\textbf{Student:} In a planar NAND array, several blocks share one well. To erase one block, the well is raised and the word lines of that block are held at ground. The word lines of an unselected block are left floating. A floating line has no supply to lift it, so I would say it stays at ground and its cells see the whole erase voltage.

\textbf{Lecturer:} You have fixed the wrong quantity. Disconnecting a conductor fixes its charge, and its potential then follows from that charge and from the potentials around it. Let us state the premises and compute it.

\begin{enumerate}
\item The well and the channel regions under the word line act as one conductor at potential $v$. It starts at $v=0$ and ends at $v=V_e>0$.
\item The word line is at potential $V=0$ when it is disconnected, and the well is then still at $0$. Afterwards no current flows onto or off the line.
\item The line has a constant capacitance $C_w>0$ to the well and constant capacitances $C_k$ to other conductors, which are held at fixed potentials $U_k$. Their sum is $C_p=\sum_k C_k$.
\item Charge stored in the cells stays where it is during the pulse.
\end{enumerate}

All potentials refer to ground. I define the erase stress as well minus word line,
\begin{equation}
s = v - V ,
\label{eq:stress}
\end{equation}
so a positive $s$ drives stored electrons towards the well.

\textbf{Student:} Then write down the charge on the line.

\textbf{Lecturer:} Electrostatics with constant capacitances is linear, so each conductor contributes a term proportional to a potential difference, and the stored charge contributes an induced charge $Q_s$:
\begin{equation}
Q = C_w (V-v) + \sum_k C_k (V-U_k) + Q_s .
\label{eq:charge}
\end{equation}
At the moment of disconnection $V=v=0$, hence
\begin{equation}
Q_0 = -\sum_k C_k U_k + Q_s .
\label{eq:initial}
\end{equation}
By premise 2 the charge is conserved, $Q=Q_0$. By premises 3 and 4 the $U_k$ and $Q_s$ have not changed. Subtracting \eqref{eq:initial} from \eqref{eq:charge} leaves
\begin{equation}
C_w (V-v) + C_p V = 0 .
\label{eq:balance}
\end{equation}

\textbf{Student:} So the fixed nodes need not be at ground?

\textbf{Lecturer:} Correct. Their potentials cancelled; what counts is that they do not move. Now solve \eqref{eq:balance} at the end of the rise, where $v=V_e$:
\begin{equation}
V = V_e\,\frac{C_w}{C_w+C_p} .
\label{eq:line}
\end{equation}
Put this into \eqref{eq:stress}:
\begin{equation}
s = V_e - V_e\,\frac{C_w}{C_w+C_p}
  = V_e\,\frac{C_p}{C_w+C_p} .
\label{eq:result}
\end{equation}
This is the residual erase stress. A grounded line would have $V=0$ and $s=V_e$, so floating multiplies the stress by $C_p/(C_w+C_p)$, which is below one.

\textbf{Student:} The numerator bothers me. The stress sits across $C_w$, yet $C_p$ stands on top.

\textbf{Lecturer:} Rewrite \eqref{eq:balance} as
\begin{equation}
C_w s = C_p V .
\label{eq:divider}
\end{equation}
The two capacitances are in series between the well and the fixed nodes, and their changes of charge are equal in magnitude. The larger capacitance therefore takes the smaller share of the voltage. If $C_p\to 0$, the line follows the well completely and $s\to 0$. If $C_w\to 0$, the line stays behind and $s\to V_e$, which is the picture you began with.

\textbf{Student:} Your premise 3 is too kind. A word line also has capacitance to the neighbouring word lines, and those float as well. They are not fixed nodes.

\textbf{Lecturer:} Then we add them. Let the block have $n$ floating lines at potentials $V_i$, all released at ground, each with the same $C_w$ and the same $C_p$. Let $M_{ij}=M_{ji}\ge 0$ be the capacitance between lines $i$ and $j$. Charge conservation on line $i$ now reads
\begin{equation}
C_w(V_i-v) + C_p V_i + \sum_{j\ne i} M_{ij}(V_i-V_j) = 0 .
\label{eq:many}
\end{equation}
Try equal potentials. Every term of the sum vanishes, and what remains is \eqref{eq:balance}. So \eqref{eq:line} solves the whole set.

\textbf{Student:} It is one solution. The line at the edge has fewer neighbours, so why should there not be another one, with the edge lines lower?

\textbf{Lecturer:} Suppose there is another, and let $d_i$ be its difference from the equal solution. Subtract the two sets of equations, multiply the equation for line $i$ by $d_i$, and add over $i$. Since $M_{ij}$ is symmetric, the double sum can be paired into squares:
\begin{equation}
(C_w+C_p)\sum_i d_i^2 + \frac12\sum_{i\ne j} M_{ij}(d_i-d_j)^2 = 0 .
\label{eq:unique}
\end{equation}
No term is negative, and the first sum has a positive factor, so every $d_i$ is zero. The equal solution is the one solution. Mutual capacitance drops out, whatever its size and however many neighbours a line has, provided that $C_w$ and $C_p$ are the same for all lines.

\textbf{Student:} And if a neighbour is held at a fixed potential instead?

\textbf{Lecturer:} Then it is a fixed node, and its capacitance belongs in the $C_p$ of the line beside it. That line then has a different $C_p$ from the others, and you solve \eqref{eq:many} with individual values.

\textbf{Student:} Next objection. Between the word line and the well there is a floating gate in each cell. What is $C_w$ then, and which part of $s$ reaches the tunnel dielectric?

\textbf{Lecturer:} Take $N$ identical cells on the line. In each cell let the floating gate have capacitance $C_i$ to its word line and $C_t$ to the well, and no other capacitance. Let its potential be $f$ and its stored charge $q$, which premise 4 keeps constant:
\begin{equation}
C_i(f-V) + C_t(f-v) = q
\quad\Rightarrow\quad
f = \frac{C_i V + C_t v + q}{C_i+C_t} .
\label{eq:fg}
\end{equation}
The charge that this cell places on the word line is
\begin{equation}
C_i(V-f) = \frac{C_i C_t}{C_i+C_t}(V-v) - \frac{C_i\,q}{C_i+C_t} .
\label{eq:cellcharge}
\end{equation}
The last term is constant and forms part of $Q_s$. The first has the form we assumed. If the line couples to the well through its cells alone, adding $N$ cells gives
\begin{equation}
C_w = N\,\frac{C_i C_t}{C_i+C_t} .
\label{eq:series}
\end{equation}
For the tunnel dielectric, subtract $f$ from $v$:
\begin{equation}
v-f = \frac{C_i}{C_i+C_t}\,s - \frac{q}{C_i+C_t} .
\label{eq:tunnel}
\end{equation}

\textbf{Student:} With stored electrons $q$ is negative, so the second term adds to the stress. Your formula for $s$ does not contain it.

\textbf{Lecturer:} Nor should it. That term is present before the well moves and is unchanged afterwards. The erase pulse adds the first term, and it is this added term that floating reduces. It is proportional to $s$, so it shrinks by the same factor $C_p/(C_w+C_p)$ relative to a grounded line.

\textbf{Student:} Suppose the capacitance to the well depends on voltage. Does the argument collapse?

\textbf{Lecturer:} The equality changes, but a bound survives. Take one line without mutual capacitance, and let $C_w(s)\ge C_{\min}>0$ be its differential capacitance to the well. Equation \eqref{eq:divider} becomes
\begin{equation}
\int_0^{s} C_w(s')\,ds' = C_p (V_e-s) .
\label{eq:nonlinear}
\end{equation}
A negative $s$ would make the left side negative and the right side positive, so $s\ge 0$. The left side is then at least $C_{\min}s$, and therefore
\begin{equation}
s \le V_e\,\frac{C_p}{C_{\min}+C_p} .
\label{eq:bound}
\end{equation}
Using the smallest capacitance to the well gives a safe upper estimate.

\textbf{Student:} What if the driver disconnects late, when the well has already reached some $v_1$ between $0$ and $V_e$?

\textbf{Lecturer:} Return to constant capacitances. Up to that moment the line is held at ground. Afterwards it follows the remaining rise $V_e-v_1$ with the factor in \eqref{eq:line}, so
\begin{equation}
s = V_e - \frac{C_w(V_e-v_1)}{C_w+C_p}
  = \frac{C_pV_e + C_w v_1}{C_w+C_p} .
\label{eq:late}
\end{equation}
The late release costs an extra stress $C_wv_1/(C_w+C_p)$. That is why premise 2 requires the line to float before the well moves.

\textbf{Student:} A real switch leaks. Charge conservation is your whole argument.

\textbf{Lecturer:} Then let a charge $q_L$ leave the line during the pulse. The right side of \eqref{eq:balance} becomes $-q_L$, and with $v=V_e$
\begin{equation}
s = \frac{C_p V_e + q_L}{C_w+C_p} .
\label{eq:leak}
\end{equation}
If the leakage current never exceeds $I_L$ in a pulse of length $t_p$, then $q_L\le I_Lt_p$, and the added stress is at most $I_Lt_p/(C_w+C_p)$. If all lines of the block lose the same charge, they still move together, and the mutual capacitances drop out as before.

\textbf{Student:} Can I turn this into a requirement on the layout?

\textbf{Lecturer:} Choose a permitted stress $s_{\max}$ with $0<s_{\max}<V_e$. Without leakage, $s\le s_{\max}$ means $C_pV_e\le s_{\max}(C_w+C_p)$. Collect the terms in $C_p$ and divide by the positive quantity $V_e-s_{\max}$:
\begin{equation}
C_p \le C_w\,\frac{s_{\max}}{V_e-s_{\max}} .
\label{eq:design}
\end{equation}

\textbf{Student:} Now give me numbers for an unselected planar block whose well is raised to 20 V.

\textbf{Lecturer:} We take a model block with identical lines, released at ground before the well rises. I assume 100000 cells per line, with $C_i=0.006$ fF and $C_t=0.004$ fF in each cell. I also assume $C_p=20$ fF per line, a permitted stress of 3 V, a pulse of 1 ms, and a leakage current of at most 10 pA from each line, equal for all lines.

Equation \eqref{eq:series} gives $C_w=240$ fF. From \eqref{eq:line}, the floating lines rise to 18.5 V without leakage. The residual stress from \eqref{eq:result} is
\begin{equation}
s = 20\ \mathrm{V}\times
\frac{20}{240+20}
= 1.54\ \mathrm{V} .
\label{eq:number}
\end{equation}

\textbf{Student:} And at the tunnel dielectric?

\textbf{Lecturer:} The first term of \eqref{eq:tunnel} gives an added voltage of 0.923 V. In the selected block, with the same cells and grounded word lines, the pulse adds 12 V under the same premise of unchanged stored charge.

\textbf{Student:} You still owe me the leakage and the layout limit.

\textbf{Lecturer:} Leakage adds at most 38.5 mV to the word-line stress, so the total is at most 1.58 V, below the permitted 3 V. Without leakage, \eqref{eq:design} would allow $C_p$ up to 42.4 fF, and the assumed value lies below that. In this model block, the floating word lines meet the chosen stress limit while the shared well stands at 20 V.

The residual erase stress $s$ without leakage is plotted here against $C_p$, with $C_w$ fixed at 240 fF and the well at 20 V. It rises with $C_p$ and reaches the permitted 3 V at 42.4 fF; the assumed 20 fF lies to the left of that crossing.

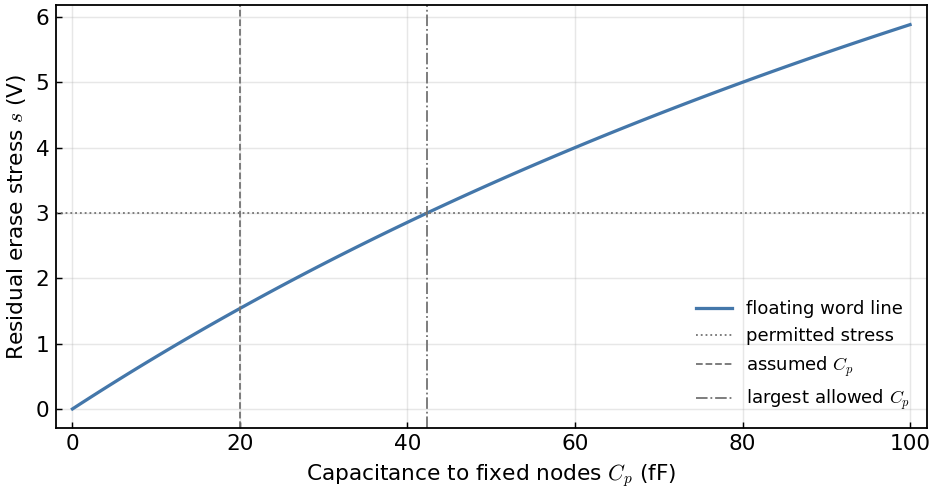

